# How deep an edge state reaches

In a two-dimensional quantum spin Hall insulator, the bulk has an energy gap, but states run along the edge. How far do they extend inwards? Take a continuum model with two coupled bands and a hard wall at $y=0$. The wavefunction must vanish at the wall and also fade into the bulk. One decaying exponential can't do both, but a difference of two can:

$$\psi \propto e^{-\lambda_1 y}-e^{-\lambda_2 y}$$

For motion along the edge with zero wave vector, both decay constants must solve $\lambda+(M/B)/\lambda=2F$. Here $|M|$ is half the bulk gap at zero wave vector, and $B$ describes band curvature. $F$ depends on the band coupling and curvatures, but not on $M$. The figure draws the left side as curves for four values of $M$, and the right side as a dashed line.

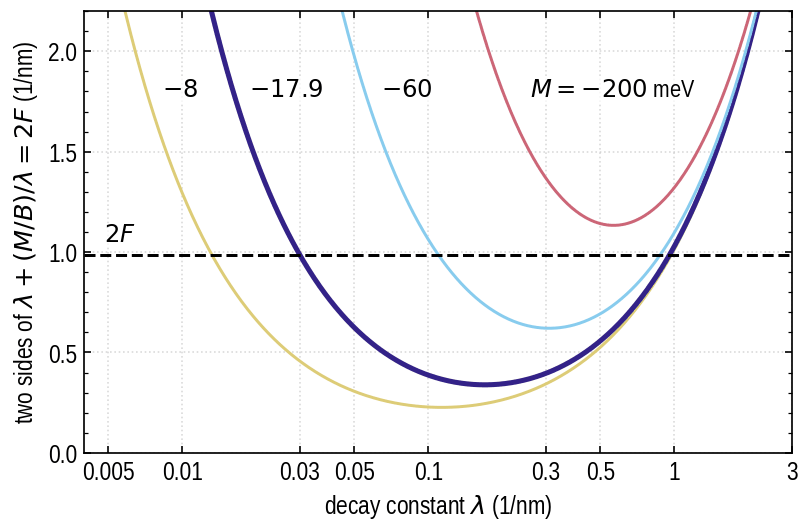

**Step 1: the two arms.** At large $\lambda$ the first term dominates. It doesn't contain $M$, so the curves merge on the right. At small $\lambda$ the second term dominates, and its size is proportional to $M$, so the curves fan out on the left.

**Step 2: the symmetry.** Replacing $\lambda$ by $(M/B)/\lambda$ merely swaps the two terms. On a logarithmic axis this swap is a reflection, so each curve is a symmetric valley. Its bottom lies where the terms are equal, at $\lambda=\sqrt{M/B}$, and has height $2\sqrt{M/B}$.

**Step 3: the crossings.** Where a valley dips below the dashed line, the two crossings are $\lambda_1$ and $\lambda_2$. The left one, $\lambda_1$, belongs to the slower decay, which survives farthest from the wall. Its reciprocal is the penetration depth. Find it for the thick curve and keep your answer in nanometres.

**Step 4: the curve that never crosses.** The $-200$ meV valley stays above the line, so no real $\lambda$ works. The quadratic equation still has two solutions, now a complex conjugate pair. Their sum must remain $2F$, so each has real part $F$: half the height of the dashed line. The imaginary parts make the tail oscillate while it decays.

That gives a depth without any crossing to read:

$$\frac{1}{F}\approx\frac{1}{0.49\ \text{nm}^{-1}}\approx 2\ \text{nm}$$

Compare this with your answer from step 3: the thick curve's state reaches more than ten times deeper.

**Step 5: where oscillation begins.** The changeover comes when a valley just touches the line. Since the height of the bottom grows as $\sqrt{|M|}$, the salmon curve can be scaled down to find it:

$$|M|\approx 200\ \text{meV}\times\left(\frac{0.98}{1.13}\right)^2\approx 150\ \text{meV}$$

Up to this value, a larger $|M|$ pulls the edge state closer to the wall. Beyond it, with the other parameters fixed, the depth stays at $1/F$, and a larger $|M|$ only makes the tail oscillate faster.

Time and hardware: a run of the calculation behind this took 0.47 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
